# Real spectrum and energy gap of a Klein–Gordon particle in a Yukawa potential

## Problem

A spin-0 particle of rest energy $M=mc^2$ moves in a static, real potential energy $V(\mathbf r)$ that enters as the time component of a four-vector. There is no vector potential. With the time dependence $e^{-iEt/\hbar}$, the Klein–Gordon equation reads

$$
(E-V)^2\psi=H_0^2\,\psi,\qquad H_0=\sqrt{c^2p^2+M^2},\qquad \mathbf p=-i\hbar\nabla . \tag{1}
$$

The equation is quadratic in $E$, and complex values of $E$ are admitted from the start. Parts (a) and (b) concern a general $V$. The numerical work concerns the attractive Yukawa potential

$$
V(r)=-g\,\hbar c\,\frac{e^{-r/a}}{r}. \tag{2}
$$

The data define a model system, and all numerical results are those of this model.

| Quantity | Symbol | Value |
|---|---|---|
| Strength (given) | $g$ | 0.4 |
| Rest energy (assumed) | $M$ | 140 MeV |
| Range (assumed) | $a$ | 10 fm |
| Decay constant of the trial function in (e) (given) | $\kappa_0$ | 0.3 fm⁻¹ |
| Cap radius in (f) (assumed) | $R$ | 1.5 fm |
| Conversion constant | $\hbar c$ | 197.33 MeV fm |

**Conventions.** The scalar product $(\phi,\psi)$ and the norm $\|\psi\|$ are those of $L^2(\mathbb R^3)$. Wave functions belong to the space $\mathcal D$ of square-integrable functions with a square-integrable gradient and are normalised to $\|\psi\|=1$. We write

$$
\langle V\rangle=(\psi,V\psi),\qquad \langle V^2\rangle=\|V\psi\|^2,\qquad h^2=\|H_0\psi\|^2=c^2\langle p^2\rangle+M^2 ,
$$

so that $h$ is an energy and $h\ge M$. The operator $B=VH_0^{-1}$ is taken to be bounded. Its norm is the pure number

$$
b=\|VH_0^{-1}\|=\sup_{\psi\in\mathcal D}\frac{\sqrt{\langle V^2\rangle}}{h}. \tag{3}
$$

With $\chi=H_0\psi$, equation (1) is understood as $L(E)\chi=0$, where

$$
L(E)=1-\left(EH_0^{-1}-B^\dagger\right)\left(EH_0^{-1}-B\right) \tag{4}
$$

is a bounded operator. A number $E$ is an *eigenvalue* if $L(E)\chi=0$ has a nonzero solution. It belongs to the *spectrum* if $L(E)$ has no bounded inverse. The spectrum therefore contains the eigenvalues.

Two theorems may be used without proof. The first is the Lax–Milgram theorem: a bounded operator $L$ has a bounded inverse if $|(\chi,L\chi)|\ge\delta\|\chi\|^2$ for all $\chi$, with a fixed $\delta>0$. The second states that smooth functions whose compact support avoids the origin are dense in $\mathcal D$ in the norm $\|H_0\psi\|$.

**Tasks.**

**(a)** Express an eigenvalue through $\langle V\rangle$, $\langle V^2\rangle$ and $h^2$, taken in its eigenfunction.

**(b)** Show that for $b<1$ the spectrum is real and avoids the interval $|E|<(1-b)M$.

**(c)** Derive the Hardy inequality, find $b$ for the potential (2) and for its Coulomb limit, and evaluate the gap of part (b).

**(d)** Use the sign of the potential (2) to widen the interval that is free of spectrum.

**(e)** Use a trial function $\psi\propto r^{s-1}e^{-\kappa r}$, with $\kappa=\kappa_0$ and $s$ the larger root of $s(1-s)=g^2$, to enclose the lowest positive point $E_1$ of the spectrum between two bounds.

**(f)** Show that a bounded potential with $\sup V-\inf V<2M$ has a real spectrum. Apply this to the potential (2) capped at its value at $r=R$, and find the strengths $g$ for which this criterion is met.

## Solution

### (a) The two roots

For a normalised $\psi\in\mathcal D$ and $\chi=H_0\psi$ we have $\|\chi\|=h$, $H_0^{-1}\chi=\psi$ and $B\chi=V\psi$. Inserting these in (4) gives

$$
q_\psi(E)\equiv(\chi,L(E)\chi)=h^2-E^2+2E\langle V\rangle-\langle V^2\rangle . \tag{5}
$$

Because $V$ is real, this is a quadratic polynomial in $E$ with real coefficients. Completing the square factorises it:

$$
q_\psi(E)=D-\left(E-\langle V\rangle\right)^2=(E_+-E)(E-E_-),
$$

where

$$
\boxed{E_\pm=\langle V\rangle\pm\sqrt D,\qquad D=\langle c^2p^2+M^2\rangle-\langle V^2\rangle+\langle V\rangle^2 .} \tag{6}
$$

Each term of $D$ is an energy squared. The roots $E_\pm$ are defined for every normalised $\psi\in\mathcal D$, whether or not it solves (1).

If $\psi$ is an eigenfunction with eigenvalue $E$, then $L(E)\chi=0$ and hence $q_\psi(E)=0$. The eigenvalue is therefore one of the two numbers (6), evaluated in its own eigenfunction. It is non-real precisely when $D<0$, that is, when the variance $\langle V^2\rangle-\langle V\rangle^2$ of the potential exceeds $h^2$.

### (b) Reality and gap for $b<1$

**Real roots.** Definition (3) gives $\langle V^2\rangle\le b^2h^2$ for every $\psi$. For $b<1$ it follows that

$$
D\ge(1-b^2)h^2+\langle V\rangle^2>0 .
$$

Both roots are real for every $\psi$, so every eigenvalue is real. The product of the roots obeys

$$
-E_+E_-=q_\psi(0)=h^2-\langle V^2\rangle\ge(1-b^2)h^2>0 , \tag{7}
$$

which shows that $E_-<0<E_+$.

**Real spectrum.** To cover the whole spectrum, take a non-real $E=|E|e^{i\theta}$, so that $\sin\theta\ne0$. For any real $x$,

$$
|E-x|^2=\left(|E|-x\cos\theta\right)^2+x^2\sin^2\theta\ge x^2\sin^2\theta .
$$

Apply this with $x=E_+$ and with $x=E_-$, and use (7):

$$
|q_\psi(E)|=|E-E_+|\,|E-E_-|\ge|E_+E_-|\sin^2\theta\ge(1-b^2)\sin^2\theta\;h^2 .
$$

Since $h^2=\|\chi\|^2$, this is the Lax–Milgram condition with $\delta=(1-b^2)\sin^2\theta$. Thus $L(E)$ has a bounded inverse, and no non-real $E$ belongs to the spectrum.

**Gap.** For real $E$, expression (5) can be written as

$$
q_\psi(E)=h^2-\|(E-V)\psi\|^2 .
$$

The triangle inequality, definition (3) and $h\ge M$ give

$$
\|(E-V)\psi\|\le|E|+bh\le\left(\frac{|E|}{M}+b\right)h ,
$$

and therefore

$$
q_\psi(E)\ge\left[1-\left(b+\frac{|E|}{M}\right)^2\right]h^2 .
$$

The bracket does not depend on $\psi$ and is positive for $|E|<(1-b)M$. The Lax–Milgram theorem applies again, and the result is

$$
\boxed{b<1\quad\Longrightarrow\quad\text{the spectrum is real and avoids }\ |E|<(1-b)M .} \tag{8}
$$

No wider gap follows from the value of $b$ alone. To see this, take the constant potential $V=-\beta M$ with $0<\beta<1$, for which $b=\beta$ because $\|H_0^{-1}\|=1/M$. At $E=(1-\beta)M$ the operator $L(E)$ is multiplication by $c^2p^2/(c^2p^2+M^2)$ in momentum space. This function tends to zero as $p\to0$, so $L(E)$ has no bounded inverse, and the edge of the gap (8) belongs to the spectrum.

### (c) The constant $b$ of the Yukawa potential

**A family of inequalities.** Let $\psi$ be smooth, with a compact support that avoids the origin, and let $w(r)$ be a real function that is smooth for $r>0$. Expand a non-negative norm and integrate the cross term by parts, using $\nabla\cdot(w\hat{\mathbf r})=w'+2w/r$:

$$
0\le\|\nabla\psi+w\,\hat{\mathbf r}\,\psi\|^2=\|\nabla\psi\|^2-\left\langle w'+\frac{2w}{r}-w^2\right\rangle .
$$

Choose $w=(1-\sigma)/r+k$, with a real number $\sigma$ and a real inverse length $k$. Then

$$
w'+\frac{2w}{r}-w^2=\frac{\sigma(1-\sigma)}{r^2}+\frac{2\sigma k}{r}-k^2 .
$$

Multiplication by $(\hbar c)^2$ turns the inequality into one between squared energies:

$$
c^2\langle p^2\rangle\ge(\hbar c)^2\left[\sigma(1-\sigma)\left\langle\frac1{r^2}\right\rangle+2\sigma k\left\langle\frac1r\right\rangle-k^2\right]. \tag{9}
$$

For $k=0$ the coefficient $\sigma(1-\sigma)$ is largest at $\sigma=1/2$. This choice gives the Hardy inequality

$$
\hbar^2\left\langle\frac1{r^2}\right\rangle\le4\langle p^2\rangle . \tag{10}
$$

By density, (10) extends to all of $\mathcal D$. It makes every term of (9) continuous in the norm $\|H_0\psi\|$, so (9) extends to $\mathcal D$ as well.

**Upper bound on $b$.** The potential (2) satisfies $|V|\le g\hbar c/r$. With (10),

$$
\langle V^2\rangle\le g^2(\hbar c)^2\left\langle\frac1{r^2}\right\rangle\le4g^2c^2\langle p^2\rangle\le4g^2h^2 . \tag{11}
$$

Hence $B$ is bounded and $b\le2g$.

**Lower bound on $b$.** Take the functions $\psi\propto r^{s-1}e^{-\kappa r}$ with $\kappa>0$ and $s>1/2$. Their radial weight is $r^{2s}e^{-2\kappa r}\,dr$. The integral $\int_0^\infty r^\nu e^{-\lambda r}dr=\Gamma(\nu+1)/\lambda^{\nu+1}$, valid for $\nu>-1$ and $\lambda>0$, gives for $n=1,2$

$$
\left\langle\frac{e^{-nr/a}}{r^n}\right\rangle=\frac{\Gamma(2s+1-n)}{\Gamma(2s+1)}\,\frac{(2\kappa)^{2s+1}}{(2\kappa+n/a)^{2s+1-n}} .
$$

The two moments of the potential are therefore

$$
\langle V\rangle=-\frac{g\,\hbar c\kappa}{s}\left(\frac{2\kappa a}{2\kappa a+1}\right)^{2s}, \tag{12}
$$

$$
\langle V^2\rangle=\frac{2g^2(\hbar c\kappa)^2}{s(2s-1)}\left(\frac{\kappa a}{\kappa a+1}\right)^{2s-1}. \tag{13}
$$

Letting $a\to\infty$ in the same integral gives $\langle r^{-1}\rangle=\kappa/s$ and $\langle r^{-2}\rangle=2\kappa^2/[s(2s-1)]$. Since $\partial_r\psi=[(s-1)/r-\kappa]\psi$, the kinetic term is

$$
c^2\langle p^2\rangle=(\hbar c\kappa)^2\left[\frac{2(s-1)^2}{s(2s-1)}-\frac{2(s-1)}{s}+1\right]=\frac{(\hbar c\kappa)^2}{2s-1}. \tag{14}
$$

It is finite for $s>1/2$, so these functions lie in $\mathcal D$. Dividing (13) by $h^2$ gives

$$
\frac{\langle V^2\rangle}{h^2}=\frac{2g^2}{s}\left(\frac{\kappa a}{\kappa a+1}\right)^{2s-1}\left[1+\frac{(2s-1)M^2}{(\hbar c\kappa)^2}\right]^{-1}.
$$

As $\kappa\to\infty$ this ratio tends to $2g^2/s$, which in turn tends to $4g^2$ as $s\to1/2$. The supremum in (3) is thus at least $2g$. Together with (11),

$$
\boxed{b=2g .} \tag{15}
$$

The constant depends neither on the range nor on the mass, because the supremum is approached by functions that contract to the origin, where $e^{-r/a}\to1$ and $c^2\langle p^2\rangle/M^2\to\infty$.

Both bounds hold unchanged when the exponential in (2) is replaced by 1. For the Coulomb potential of a point charge, $g=Z\alpha$ with $\alpha$ the fine-structure constant, and so $b=2Z\alpha$. The condition $b<1$ then reads $Z<1/(2\alpha)=68.5$.

**Numbers.** For the given strength,

$$
b=2\times0.4=0.80<1,\qquad (1-b)M=0.20\times140\ \text{MeV}=28\ \text{MeV}.
$$

The spectrum is real, and none of it lies between $-28$ MeV and $+28$ MeV.

### (d) A wider interval from the sign of the potential

The premises of this part are $-g\hbar c/r\le V\le0$ and $g<1/2$. The polynomial $q_\psi(E)$ is concave on the real axis, since the coefficient of $E^2$ is negative. Suppose that a real energy $E_*$ has $q_\psi(E_*)\ge0$ for every $\psi$. Concavity and (7) then give, for $0\le\tau<1$,

$$
q_\psi(\tau E_*)\ge(1-\tau)\,q_\psi(0)+\tau\,q_\psi(E_*)\ge(1-\tau)(1-b^2)h^2 . \tag{16}
$$

By the Lax–Milgram theorem there is no spectrum from $0$ up to, but not including, $E_*$. It remains to find one such energy on each side of zero.

**Negative side.** At $E_*=-M$ the terms $M^2$ and $E^2$ in (5) cancel. The term $-2M\langle V\rangle$ is non-negative because $V\le0$. With the middle inequality of (11),

$$
q_\psi(-M)=c^2\langle p^2\rangle-2M\langle V\rangle-\langle V^2\rangle\ge(1-4g^2)\,c^2\langle p^2\rangle\ge0 .
$$

**Positive side.** For $E\ge0$, replacing $V$ by $-g\hbar c/r$ cannot increase (5):

$$
q_\psi(E)\ge c^2\langle p^2\rangle+M^2-E^2-2Eg\hbar c\left\langle\frac1r\right\rangle-g^2(\hbar c)^2\left\langle\frac1{r^2}\right\rangle .
$$

Let $\gamma$ be the larger root of $\gamma(1-\gamma)=g^2$,

$$
\gamma=\frac12+\sqrt{\frac14-g^2}.
$$

Use (9) with $\sigma=\gamma$ and $k=gE/(\gamma\hbar c)$. These choices cancel the terms in $\langle r^{-2}\rangle$ and $\langle r^{-1}\rangle$ and leave

$$
q_\psi(E)\ge M^2-E^2-\frac{g^2E^2}{\gamma^2}=M^2-\frac{E^2}{\gamma},
$$

where the last step uses $\gamma^2+g^2=\gamma$. The right side vanishes at $E_C=M\sqrt\gamma$, which therefore serves as $E_*$. Hence

$$
\boxed{\text{no spectrum lies in }\ -M<E<E_C=M\sqrt\gamma .} \tag{17}
$$

**Numbers.** The given strength yields $\gamma=0.80$ and

$$
E_C=140\ \text{MeV}\times0.8944=125.2\ \text{MeV}.
$$

The interval (17) has the width $M+E_C=265.2$ MeV. This is 4.74 times the width $2(1-b)M=56$ MeV of the gap (8).

### (e) Enclosing the lowest positive point of the spectrum

**Variational bound.** For real $E$ the operator $L(E)$ is self-adjoint, and the lowest point of its own spectrum is

$$
f(E)=\inf_{\psi\in\mathcal D}\frac{q_\psi(E)}{h^2}.
$$

The function $f$ is continuous, because $|f(E)-f(E')|\le\|L(E)-L(E')\|$ and $L(E)$ is a polynomial in $E$ with bounded coefficients. By (16), $f(E)>0$ for $0\le E<E_C$. For any trial function, $q_\psi(E_+)=0$ implies $f(E_+)\le0$.

It follows that $f$ has a first positive zero $E_1$ between $E_C$ and $E_+$. For $0\le E<E_1$ the operator $L(E)$ has a bounded inverse, since $f(E)>0$. At $E_1$ it has none, since zero is then a point of its spectrum. Thus $E_1$ is the lowest positive point of the Klein–Gordon spectrum, and

$$
E_C\le E_1\le E_+\qquad\text{for every trial function.} \tag{18}
$$

**Numbers.** With $s=\gamma=0.80$ and $\kappa=\kappa_0$, the energy scale and the dimensionless range are

$$
\hbar c\kappa_0=197.33\ \text{MeV fm}\times0.3\ \text{fm}^{-1}=59.20\ \text{MeV},\qquad \kappa_0a=3.0.
$$

The screening factors in (12) and (13) are

$$
\left(\frac{2\kappa_0a}{2\kappa_0a+1}\right)^{2s}=0.7814,\qquad\left(\frac{\kappa_0a}{\kappa_0a+1}\right)^{2s-1}=0.8415.
$$

Equations (12) to (14) then give the following values.

| Quantity | Value |
|---|---|
| $\langle V\rangle$ | −23.13 MeV |
| $\langle V\rangle^2$ | 535 MeV² |
| $\langle V^2\rangle$ | 1966 MeV² |
| $c^2\langle p^2\rangle$ | 5841 MeV² |
| $h^2=c^2\langle p^2\rangle+M^2$ | 25441 MeV² |

The discriminant in (6) is

$$
D=\left(25441-1966+535\right)\text{MeV}^2=24010\ \text{MeV}^2 ,
$$

so that $\sqrt D=154.95$ MeV and

$$
E_+=131.8\ \text{MeV},\qquad E_-=−178.1\ \text{MeV}.
$$

These values meet the inequalities derived above. The ratio $\langle V^2\rangle/h^2=0.0773$ is below $b^2=0.64$, as (3) requires. The roots obey $E_-<-M$ and $E_+>E_C$, so $q_\psi$ is positive throughout the interval (17). From (18),

$$
\boxed{125.2\ \text{MeV}\le E_1\le131.8\ \text{MeV}.}
$$

Since $E_+<M$, the potential draws a point of the spectrum below the rest energy. Its distance $M-E_1$ from the rest energy lies between 8.2 MeV and 14.8 MeV.

**Check in the Coulomb limit.** Let $a\to\infty$, and take $s=\gamma$ and $\hbar c\kappa=M\sqrt{1-\gamma}$. With $g^2=\gamma(1-\gamma)$, equations (12) to (14) become

$$
\langle V\rangle=-\frac{(1-\gamma)M}{\sqrt\gamma},\qquad\langle V^2\rangle=\frac{2(1-\gamma)^2M^2}{2\gamma-1},\qquad c^2\langle p^2\rangle=\frac{(1-\gamma)M^2}{2\gamma-1}.
$$

The discriminant is then

$$
D=M^2\left[1+(1-\gamma)+\frac{(1-\gamma)^2}{\gamma}\right]=\frac{M^2}{\gamma},
$$

and $E_+=M\sqrt\gamma=E_C$. The two bounds in (18) coincide, so $E_C$ is the lowest positive point of the spectrum for the Coulomb potential of the same strength.

The enclosure (18) holds for every $g<1/2$, and the figure shows its two bounds against $g$ for $M=140$ MeV and $a=10$ fm, with $s=\gamma$ and $\kappa_0=0.3$ fm⁻¹ in the trial function. The point $E_1$ lies between the curves $E_C$ and $E_+$. As $g\to1/2$, the edge $(1-b)M$ of the gap (8) falls linearly to zero, whereas $E_C$ falls only to $M/\sqrt2=99.0$ MeV.

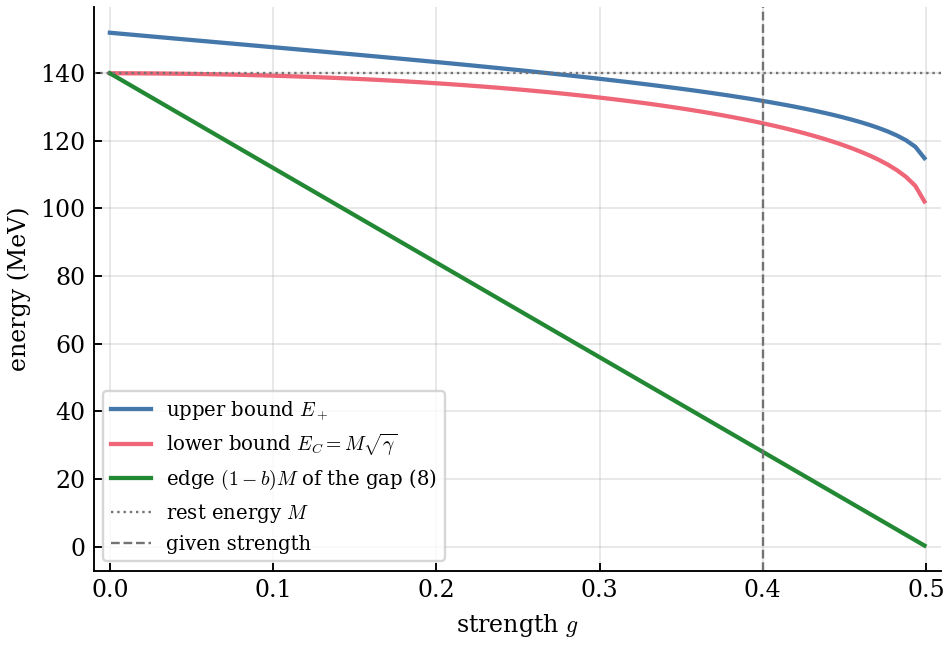

### (f) Bounded potentials

Let $V_{\min}=\inf V$ and $V_{\max}=\sup V$ be finite. Define the oscillation $\Delta=V_{\max}-V_{\min}$ and the midpoint $V_0=(V_{\max}+V_{\min})/2$. Then $|V-V_0|\le\Delta/2$ everywhere, and the variance obeys

$$
\langle V^2\rangle-\langle V\rangle^2=\left\langle(V-V_0)^2\right\rangle-\left(\langle V\rangle-V_0\right)^2\le\frac{\Delta^2}{4}.
$$

Equation (6) gives $D\ge M^2-\Delta^2/4$, so every eigenvalue is real if $\Delta<2M$.

For the whole spectrum, note that $L(E)$ depends on $E$ and $V$ through the difference $E-V=(E-V_0)-(V-V_0)$. The shifted potential $V-V_0$ has the constant

$$
b'=\|(V-V_0)H_0^{-1}\|\le\frac{\Delta}{2M}<1 .
$$

Result (8), applied to $E-V_0$, shows that the spectrum is real and avoids $|E-V_0|<M-\Delta/2$. In terms of the extreme values of the potential,

$$
\boxed{\Delta<2M\quad\Longrightarrow\quad\text{the spectrum is real and avoids }\ V_{\max}-M<E<V_{\min}+M .} \tag{19}
$$

**The capped potential.** The potential (2) is unbounded at the origin, so (19) does not apply to it. The capped potential equals $V(R)$ for $r<R$ and $V(r)$ for $r\ge R$. It has $V_{\max}=0$ and $V_{\min}=V(R)$, and therefore

$$
\Delta=\frac{g\hbar c}{R}\,e^{-R/a}=\frac{0.4\times197.33\ \text{MeV fm}}{1.5\ \text{fm}}\times0.8607=45.3\ \text{MeV}.
$$

This is below $2M=280$ MeV. The spectrum is real and avoids the interval from $-140$ MeV to $M-\Delta=94.7$ MeV.

At the given strength the capped potential also satisfies the premises of part (d). Since $E_C>M-\Delta$, the interval (17) is the wider of the two.

Part (d) requires $g<1/2$, whereas (19) requires $\Delta<2M$. Because $\Delta$ is proportional to $g$, the latter condition reads

$$
\boxed{g<\frac{2MR}{\hbar c}\,e^{R/a}=2.47.}
$$

For the capped potential, criterion (19) thus extends the proof of a real spectrum from $g<1/2$ to $g<2.47$.